\section*{Maximum bifluoride at fixed total fluoride}

\subsection*{Problem 1: Count the fluoride}

\textbf{Lecturer.} A fluoride bath contains HF, $\mathrm{F^-}$ and $\mathrm{HF_2^-}$, and no other species that carries fluorine. Two reactions are at equilibrium:
\begin{equation}
\mathrm{HF \rightleftharpoons H^+ + F^-},\qquad
\mathrm{HF + F^- \rightleftharpoons HF_2^-}.
\end{equation}
Their constants are $K_1$ and $K_2$. Write the total fluoride $C$ in terms of $[\mathrm{HF}]$ and $[\mathrm{F^-}]$, and link their ratio to the pH.

\textbf{Solution.}

\textbf{Student.} Which units do the constants have?

\textbf{Lecturer.} None, by convention. We divide every concentration by $1\ \mathrm{mol/L}$ and take the solution as ideal, so these pure numbers are also the activities. Write $h=[\mathrm{HF}]$, $f=[\mathrm{F^-}]$, $b=[\mathrm{HF_2^-}]$ and $a=[\mathrm{H^+}]$. Then
\begin{equation}
K_1=\frac{a f}{h},\qquad K_2=\frac{b}{h f}.
\label{eq:constants}
\end{equation}

\textbf{Student.} So the total is $h+f+b$?

\textbf{Lecturer.} That sum counts particles. $C$ counts fluorine atoms, and each bifluoride ion holds two of them:
\begin{equation}
C=h+f+2b=h+f+2K_2hf.
\label{eq:balance}
\end{equation}
With $\mathrm{pH}=-\log_{10}a$ and $\mathrm{p}K_1=-\log_{10}K_1$, the first constant gives
\begin{equation}
\frac{f}{h}=\frac{K_1}{a}=10^{\,\mathrm{pH}-\mathrm{p}K_1}.
\label{eq:ratio}
\end{equation}

\subsection*{Problem 2: Reduce the bath to one unknown}

\textbf{Lecturer.} Hold $C$ fixed and set the pH with a fluoride-free strong acid or base. Find $b$ as a function of pH.

\textbf{Solution.}

\textbf{Student.} I have two unknowns, $h$ and $f$. Do I eliminate one of them?

\textbf{Lecturer.} You can, but $b$ depends on their product, so make the product the unknown. Let $s=\sqrt{hf}$ and
\begin{equation}
d=\frac{\ln 10}{2}\,(\mathrm{pH}-\mathrm{p}K_1).
\label{eq:offset}
\end{equation}
Equation \eqref{eq:ratio} says $f/h=e^{2d}$, hence $f=s\,e^{d}$ and $h=s\,e^{-d}$. Their sum is $2s\cosh d$. With $q=\cosh d$, the balance \eqref{eq:balance} becomes
\begin{equation}
K_2s^2+q\,s-\frac{C}{2}=0.
\label{eq:quadratic}
\end{equation}

\textbf{Student.} A quadratic has two roots. Which one is the bath?

\textbf{Lecturer.} The product of the roots is $-C/(2K_2)$, which is negative, so one root is positive and the other negative. A concentration needs the positive one:
\begin{equation}
s=\frac{\sqrt{q^2+2K_2C}-q}{2K_2}
=\frac{C}{q+\sqrt{q^2+2K_2C}},\qquad b=K_2s^2.
\label{eq:s}
\end{equation}
The second form follows on multiplying numerator and denominator by $\sqrt{q^2+2K_2C}+q$.

\subsection*{Problem 3: Locate the maximum}

\textbf{Lecturer.} At which pH is $b$ largest?

\textbf{Solution.}

\textbf{Student.} Bifluoride is built from HF. Should I not acidify as far as I can, to have plenty of HF?

\textbf{Lecturer.} It is built from $\mathrm{F^-}$ as well, and acid turns $\mathrm{F^-}$ into HF. Test your proposal on \eqref{eq:s}. As the pH falls without limit, $d\to-\infty$ and $q\to\infty$, so $s\to0$ and the bifluoride vanishes.

\textbf{Student.} Then I go the other way?

\textbf{Lecturer.} There $d\to+\infty$, and again $q\to\infty$ and $s\to0$. The maximum lies between. In the second form of \eqref{eq:s} the denominator grows with $q$, so $s$ falls strictly as $q$ rises. The derivative confirms it:
\begin{equation}
\frac{ds}{dq}=-\frac{s}{\sqrt{q^2+2K_2C}}<0.
\label{eq:slope}
\end{equation}
The smallest value of $q=\cosh d$ is 1, reached at $d=0$ and nowhere else. Therefore
\begin{equation}
b\ \text{is largest at}\quad \mathrm{pH}=\mathrm{p}K_1,\quad\text{where}\quad [\mathrm{HF}]=[\mathrm{F^-}].
\label{eq:location}
\end{equation}

\textbf{Student.} I don't trust that yet. $K_2$ governs the formation of bifluoride, and it has dropped out of the location.

\textbf{Lecturer.} The sign in \eqref{eq:slope} is the same for every positive $K_2$, so $K_2$ cannot move the maximum. It enters the height.

\textbf{Student.} Could the answer be an artefact of using pH as the coordinate?

\textbf{Lecturer.} Prove it without pH. Since $(\sqrt h-\sqrt f)^2\ge0$, we have $h+f\ge2s$, with equality when $h=f$. The balance then gives
\begin{equation}
C\ge 2s+2K_2s^2.
\end{equation}
The right side increases with $s$. At fixed $C$ the largest permitted $s$ is therefore the one that gives equality, and equality requires $h=f$.

\subsection*{Problem 4: Find the height}

\textbf{Lecturer.} Let $x$ be the common value of $[\mathrm{HF}]$ and $[\mathrm{F^-}]$ at the maximum. Find $x$, the largest $b$, and the share of the fluoride that is bound in bifluoride.

\textbf{Solution.}

\textbf{Student.} This one I can do. Equal shares mean $h=f=C/2$, so the maximum is $K_2C^2/4$.

\textbf{Lecturer.} Compare that with the supply. Each bifluoride ion takes two fluorines, so $b$ cannot exceed $C/2$. Your value exceeds $C/2$ as soon as $K_2C>2$.

\textbf{Student.} Because I shared out fluoride that the bifluoride had already taken?

\textbf{Lecturer.} Yes. The equal parts are parts of what remains. Put $q=1$ in \eqref{eq:s}, where $s=x$:
\begin{equation}
x=\frac{\sqrt{1+2K_2C}-1}{2K_2},\qquad
[\mathrm{HF_2^-}]_{\max}=K_2x^2=\frac{C}{2}-x.
\label{eq:result}
\end{equation}
The last equality is the balance \eqref{eq:quadratic} with $q=1$. For the bound share, use $x=C/(1+\sqrt{1+2K_2C})$:
\begin{equation}
\varphi=\frac{2\,[\mathrm{HF_2^-}]_{\max}}{C}=1-\frac{2}{1+\sqrt{1+2K_2C}}.
\label{eq:share}
\end{equation}

\textbf{Student.} Does my formula survive anywhere?

\textbf{Lecturer.} In the dilute limit. As $K_2C\to0$, $\varphi/(K_2C)\to1/2$, which means that $[\mathrm{HF_2^-}]_{\max}$ approaches $K_2C^2/4$. As $K_2C\to\infty$, $\varphi\to1$ and the maximum approaches $C/2$.

\textbf{Student.} And where is half of the fluoride bound?

\textbf{Lecturer.} Setting $\varphi=1/2$ requires $\sqrt{1+2K_2C}=3$, so $K_2C=4$. Since $\varphi$ increases with $K_2C$, any larger product binds more than half.

\subsection*{Problem 5: Price a missed pH}

\textbf{Lecturer.} The pH misses $\mathrm{p}K_1$ by some amount. What fraction of the maximum is left?

\textbf{Solution.}

\textbf{Student.} Is the acid side worse than the alkaline side?

\textbf{Lecturer.} The pH enters \eqref{eq:s} through $\cosh d$, which is even in $d$. Equal misses on either side cost the same. Dividing $b$ by its maximum gives
\begin{equation}
\frac{b}{[\mathrm{HF_2^-}]_{\max}}=
\left(\frac{1+\sqrt{1+2K_2C}}{q+\sqrt{q^2+2K_2C}}\right)^{2}.
\label{eq:loss}
\end{equation}

\textbf{Student.} Can I see the size for a small miss without computing roots?

\textbf{Lecturer.} Expand about $d=0$. By \eqref{eq:slope}, the slope of $\ln b=\ln K_2+2\ln s$ with respect to $q$ is $-2/\sqrt{1+2K_2C}$ at $q=1$. To second order, $q-1=d^2/2$. Hence
\begin{equation}
\frac{b}{[\mathrm{HF_2^-}]_{\max}}=1-\frac{d^2}{\sqrt{1+2K_2C}}+O(d^4).
\label{eq:small}
\end{equation}
The loss starts at second order in the miss, and a larger $K_2C$ reduces its coefficient.

What does a larger $K_2C$ do to the maximum, if it cannot move it? The plot shows the share $2b/C$ of the fluoride bound in bifluoride against $\mathrm{pH}-\mathrm{p}K_1$, with $K_2C$ held fixed along each curve. All three curves peak at $\mathrm{pH}=\mathrm{p}K_1$, and the peak becomes higher and broader as $K_2C$ grows.

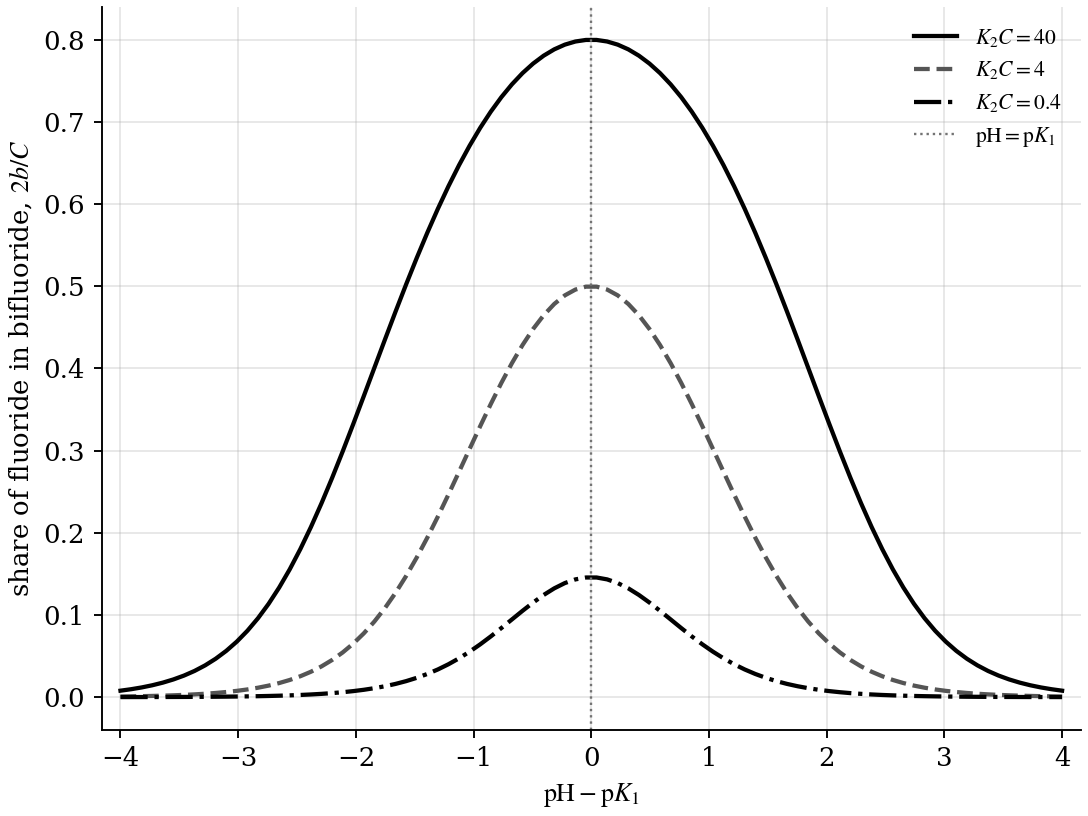

\subsection*{Problem 6: Mix the bath}

\textbf{Lecturer.} Now make the bath from HF and a salt MF, without added acid or base. The salt dissociates completely, and $\mathrm{M^+}$ takes part in no reaction. Leave hydroxide out of the charge balance. How much of each puts the bath at the maximum?

\textbf{Solution.}

\textbf{Student.} Since $[\mathrm{HF}]=[\mathrm{F^-}]$, surely I weigh in equal amounts. Or does the bifluoride spoil that?

\textbf{Lecturer.} Let the charge balance decide. With $m$ the salt added and $n$ the HF added, both per volume of bath,
\begin{equation}
m+n=C,\qquad m+a=f+b.
\end{equation}
At the maximum $f=x$, and \eqref{eq:result} gives $x+b=C/2$. Also $a=K_1$, because the pH equals $\mathrm{p}K_1$. So
\begin{equation}
m=\frac{C}{2}-K_1,\qquad n=\frac{C}{2}+K_1.
\label{eq:recipe}
\end{equation}

\textbf{Student.} Then the bifluoride does not spoil it, and the acid's own dissociation does?

\textbf{Lecturer.} Right. One bifluoride ion uses one HF and one $\mathrm{F^-}$, which keeps the two in step. Dissociation turns HF into $\mathrm{F^-}$, so the recipe needs $2K_1$ more acid than salt. The recipe has a nonnegative amount of salt when $C\ge2K_1$.

\subsection*{Problem 7: The warm bath}

\textbf{Lecturer.} A model bath holds 2 mol/L total fluoride at 35 $^\circ$C. At 25 $^\circ$C its constants are assumed to be $\mathrm{p}K_1=3.2$ and $K_2=4$. The assumed reaction enthalpies are $\Delta H_1=-12$ kJ/mol for dissociation and $\Delta H_2=5$ kJ/mol for bifluoride formation. Take the enthalpies and the density of the solution as independent of temperature. Find the best pH, the composition there and the recipe. Then find the cost of keeping the pH that was best at 25 $^\circ$C.

\textbf{Solution.}

\textbf{Student.} Both constants shift. Does the optimum pH move for two reasons?

\textbf{Lecturer.} For one. By \eqref{eq:location} the pH follows $K_1$, while $K_2$ changes the height. Integrating the van 't Hoff equation $d\ln K_i/dT=\Delta H_i/(RT^2)$ from $T_0$ to $T$, each the Celsius reading plus 273.15 in kelvin, gives
\begin{equation}
\ln\frac{K_i(T)}{K_i(T_0)}=-\frac{\Delta H_i}{R}\left(\frac1T-\frac1{T_0}\right),\qquad i=1,2.
\end{equation}
Warming lowers $K_1$, because $\Delta H_1$ is negative, and raises $K_2$, because $\Delta H_2$ is positive. At 35 $^\circ$C,
\begin{equation}
\mathrm{p}K_1=3.268,\qquad K_2=4.27.
\end{equation}
The best pH is therefore 3.268.

\textbf{Student.} Now I put $K_2$ and $C$ into \eqref{eq:result}.

\textbf{Lecturer.} With the unit restored,
\begin{align}
[\mathrm{HF}]=[\mathrm{F^-}]&=0.381\ \mathrm{mol/L},\\
[\mathrm{HF_2^-}]_{\max}&=0.619\ \mathrm{mol/L}.
\end{align}
Bifluoride binds 61.9 percent of the fluoride. This is more than half, as Problem 4 requires for $K_2C=8.54$, which is above 4.

\textbf{Student.} What would my shortcut $K_2C^2/4$ have said?

\textbf{Lecturer.} It gives 4.27 mol/L, above the ceiling $C/2=1$ mol/L set by the fluorine supply.

\textbf{Student.} And the recipe?

\textbf{Lecturer.} From \eqref{eq:recipe}, use 0.99946 mol/L of salt and 1.00054 mol/L of HF.

\textbf{Student.} Suppose I leave the pH controller at 3.2, the old optimum. Have I wasted the calculation?

\textbf{Lecturer.} Price it with \eqref{eq:loss}. The miss is 0.0682 pH units, and the bifluoride falls below its maximum at 35 $^\circ$C by 0.145 percent. The quadratic term in \eqref{eq:small} gives 0.145 percent.

\textbf{Student.} So the pH hardly matters?

\textbf{Lecturer.} That conclusion does not follow from a small miss. A miss of one whole pH unit, on either side, leaves 71.2 percent of the maximum. For this model bath, the peak stands at $\mathrm{pH}=\mathrm{p}K_1=3.268$, with 0.619 mol/L of bifluoride.